Direct Rashba coefficient of a hole wire and its saturation

Student: What is the model, before anything is derived from it?

Lecturer: A straight, infinitely long wire in a uniform electric field E perpendicular to it. The field does not vary along the wire, so the wave number k along the wire is conserved. At each k we keep four hole states, two doublets of the transverse motion. The Hamiltonian is

H(k) = (Δ/2) τ_z + C k τ_y s_x + e E U τ_x s_z.

The Pauli matrices τ act between the doublets, and the Pauli matrices s act within a doublet. Both sets have eigenvalues ±1. At k = 0 and E = 0 the doublets are separated by Δ > 0. The real constant C has the dimension energy times length, U is a real, nonzero dipole length, and e > 0 is the elementary charge. Δ, C and U do not depend on E. Energies are hole energies, so the lowest doublet is the one with the lowest hole energy.

Student: And the quantity we want?

Lecturer: The coefficient |α| in the two lowest energies near k = 0:

ε(k) = ε₀ ± |α| k + terms of order k².

With this convention the splitting of the doublet is 2|α||k| to first order in k. I write w = e E U for the dipole energy and R = √(Δ²/4 + w²).

Student: An electric field respects time reversal, yet your last term contains s_z. Doesn't that act like a magnetic field and split the doublet at k = 0?

Lecturer: That depends on how time reversal acts on τ, so it belongs to the premises. In this basis it is

T = τ_z (i s_y) K,

where K is complex conjugation with τ_z and s_z diagonal. K reverses τ_y and s_y and leaves the other four matrices alone. Conjugation by τ_z then reverses τ_x and τ_y, and conjugation by s_y reverses s_x and s_z. In total, τ_x changes sign, τ_y and τ_z do not, and all three s matrices change sign.

Student: So τ_x s_z has two sign changes and survives.

Lecturer: Yes, and τ_y s_x has one. Therefore T H(k) T⁻¹ = H(−k). Since τ_z and i s_y are real matrices, T² = τ_z² (i s_y)² = −1. By Kramers' theorem, every level at k = 0 is at least doubly degenerate, whatever the value of E. The field can split the doublet at nonzero k, but not at k = 0.

Student: Then let us start at k = 0.

Lecturer: There s_z commutes with H(0), so we can replace it by s = ±1:

H_s(0) = (Δ/2) τ_z + s w τ_x.

Define an angle θ between −π/2 and π/2 by cos θ = Δ/(2R) and sin θ = w/R. This is consistent, because the squares add up to 1. Then

H_s(0) = R (cos θ τ_z + s sin θ τ_x).

The matrix in brackets squares to 1 and has zero trace, so its eigenvalues are ±1. The lower energy is −R for both values of s, which is the Kramers degeneracy. Its eigenvector is

|g_s⟩ = (−s sin(θ/2), cos(θ/2)).

Student: Please verify that vector.

Lecturer: Apply the bracket. The upper component becomes

−s cos θ sin(θ/2) + s sin θ cos(θ/2) = s sin(θ/2).

The lower component becomes

−sin θ sin(θ/2) − cos θ cos(θ/2) = −cos(θ/2).

Both are minus the original components, so the eigenvalue is −1.

Student: Now the term C k τ_y s_x. It connects different values of s_z, and it also connects different values of τ_z. How can it act inside the lowest doublet?

Lecturer: At E = 0 it cannot, for the reason you give: both lower states then have τ_z = −1, and τ_y has no matrix element between them. At nonzero E the two lower states are tilted in opposite directions, because the tilt has the sign of s. Their matrix element is

⟨g₊|τ_y|g₋⟩ = (−sin(θ/2))(−i cos(θ/2)) + cos(θ/2)(i sin(θ/2)) = i sin θ.

The factor from s_x is 1 between s_z = +1 and s_z = −1, and 0 between equal values. In the basis |g₊⟩|s_z = +1⟩, |g₋⟩|s_z = −1⟩, the projected Hamiltonian is therefore

H_low = −R + C k sin θ M, with M = [[0, i], [−i, 0]].

M squares to 1 and has zero trace, so its eigenvalues are ±1. This gives

|α| = |C sin θ| = |C w|/R = 2|C e E U| / √(Δ² + 4 e² E² U²).

Student: Why a modulus? Does the direction of the field leave no trace?

Lecturer: Reversing E reverses w, hence sin θ, hence the term linear in k. The values of the two energies at a given k stay the same to first order. A sign for α also needs a convention for the basis: multiplying one of the two basis states by −1 turns M into −M. The modulus is free of that choice.

Student: I still object to the projection. You dropped the upper doublet, and w may be as large as Δ. Why should first-order perturbation theory survive?

Lecturer: The expansion is in k, not in w; the states |g_s⟩ contain w to all orders. But we can avoid perturbation theory altogether. Consider

Q = τ_z s_y.

It commutes with τ_z. Against τ_y s_x it produces one minus sign from the τ factors and one from the s factors, so it commutes with that term. The same count holds for τ_x s_z. Hence Q is conserved at every k. Since Q² = 1 and Q has zero trace, its eigenvalues η = ±1 each occur twice.

Student: That leaves two states for each η. What are their energies?

Lecturer: Square H. The term in τ_z anticommutes with both other terms, so those cross products cancel. The other two terms commute with each other, and their product is

(τ_y s_x)(τ_x s_z) = (−i τ_z)(−i s_y) = −Q.

It follows that

H² = Δ²/4 + C²k² + w² − 2 C k w Q.

For Q = η, this is the number Δ²/4 + (w − η C k)². The traces of H and of QH vanish, so the trace of H within each η sector vanishes too. The two energies in a sector are therefore opposite:

ε = ±√(Δ²/4 + (w − η C k)²).

The lower branches are

ε_η(k) = −√(Δ²/4 + (w − η C k)²).

Student: And their slope at k = 0?

Lecturer: Differentiate:

dε_η/dk = η C (w − η C k) / √(Δ²/4 + (w − η C k)²).

At k = 0 this is η C w/R. Its modulus is the coefficient from the projection, so the result holds for every ratio of w to Δ within the four-state model.

Student: A wire has kinetic energy, and your Hamiltonian has no k² term. Might one change the answer?

Lecturer: Let us add the terms a k² + b k² τ_z with real constants a and b. They allow the two doublets different curvatures. The first is a number, and the second changes Δ/2 to Δ/2 + b k². The matrix algebra is unchanged, so

ε_η(k) = a k² − √((Δ/2 + b k²)² + (w − η C k)²).

The derivatives of a k² and b k² vanish at k = 0. The slope there is again η C w/R, and |α| does not depend on a or b.

Student: Now the field dependence. Where does weak field end?

Lecturer: Compare the two terms under the root of |α|. They are equal at the field

E* = Δ/(2 e |U|).

With x = |E|/E*, the coefficient becomes

|α| = |C| x/√(1 + x²).

For small x, the expansion is

|α| = |C| (x − x³/2 + terms of order x⁵).

The leading term is the weak-field law

|α| ≈ 2 e |C U E|/Δ.

At x = 1 the coefficient is |C|/√2. For x → ∞ it tends to |C|.

Student: Could it rise above |C| somewhere and come back?

Lecturer: No. Its derivative with respect to x is |C|/(1 + x²)^(3/2). For C ≠ 0 this is positive, so |α| rises steadily. Since x < √(1 + x²), it stays below |C| at every finite field.

The weak-field line and the saturation value cross at |E| = E*, and the full coefficient bends from one to the other, staying below both. Plotted is |α|/|C| against x = |E|/E* on logarithmic axes; in these scaled variables the curve is the same for all nonzero C and U and all positive Δ.

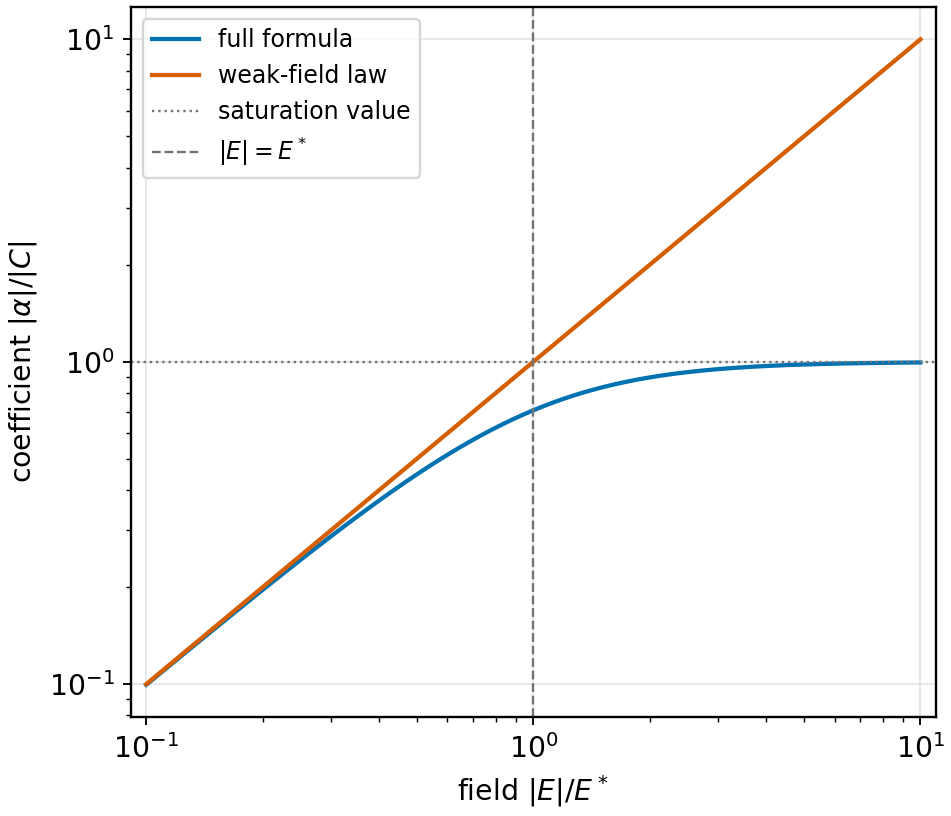

Student: That is a property of the formula. What stops the growth physically? A stronger field should mix the doublets more.

Lecturer: The mixing has a largest useful amount. Within one η sector the energies at k = 0 are −R and +R, so the lower state is nondegenerate there. The Hellmann–Feynman theorem then gives

dε_η/dk = C ⟨τ_y s_x⟩ at k = 0.

The matrix τ_y s_x squares to 1, so its expectation value lies between −1 and +1. The slope cannot exceed |C| in modulus.

Student: Why does a strong field reach that bound in the limit?

Lecturer: As |w|/Δ → ∞, the lower state minimises w τ_x s_z, so τ_x s_z takes the value −sgn(w). From the product we found,

τ_y s_x = −Q τ_x s_z.

In the sector Q = η, the right-hand side tends to η sgn(w). The slope tends to η C sgn(w), whose modulus is |C|. The field aligns the state with an eigenstate of τ_y s_x, and a complete alignment cannot be increased.

Student: I would like the weak-field law from a route that does not use the square root.

Lecturer: Treat both couplings as small compared with Δ. Put

V = C k τ_y s_x + w τ_x s_z.

Each term of V changes τ_z, so V carries the lower doublet entirely into the upper one. The energy denominator is −Δ, and second-order perturbation theory gives −V²/Δ in the lower doublet. There τ_z = −1, so

V² = C²k² + w² + 2 C k w s_y.

The part of −V²/Δ linear in k is −2 C w k s_y/Δ. Its eigenvalues are ±2|C w k|/Δ, which reproduces the weak-field law. One factor comes from motion along the wire and one from the field: the first takes the hole to the upper doublet and the second brings it back, or the reverse. The two orders add, which is the origin of the factor 2.

Student: Before you put in numbers, how do I judge whether a given k is small enough for the linear splitting?

Lecturer: Subtract the two lower branches. The term a k² cancels. With b = 0, the modulus of the splitting is

δ(k) = 4|C w k| / [√(Δ²/4 + (w + C k)²) + √(Δ²/4 + (w − C k)²)].

This follows from multiplying and dividing the difference of the roots by their sum. As k → 0 the denominator tends to 2R, and δ(k) tends to 2|α||k|. The function √(Δ²/4 + u²) has the positive second derivative (Δ²/4)/(Δ²/4 + u²)^(3/2). It is therefore convex, and the denominator is larger than 2R for C k ≠ 0. The linear formula overestimates the splitting when w, C and k are nonzero, and the formula for δ(k) tells you by how much.

Student: Then take a field of 0.1 V/µm.

Lecturer: For a model hole wire, I assume Δ = 10 meV, C = 50 meV nm and U = 1 nm. The results belong to this model, not to a particular material. The dipole energy is

w = e E U = 0.100 meV.

The crossover field is E* = 5 V/µm, so x = 0.0200. The full formula gives

|α| = 0.9998 meV nm,

which is 2.00 percent of the saturation value |C|. The weak-field law gives 1.000 meV nm, too large by 0.020 percent.

Student: And the splitting at a definite wave number?

Lecturer: Choose k = 0.01 nm⁻¹ and b = 0. The linear formula 2|α|k gives 0.02000 meV, while δ(k) is 0.01990 meV. The linear value is too large by 0.50 percent. At this field and wave number, the model wire is on the linear part of the curve in E and close to the linear part of the splitting in k.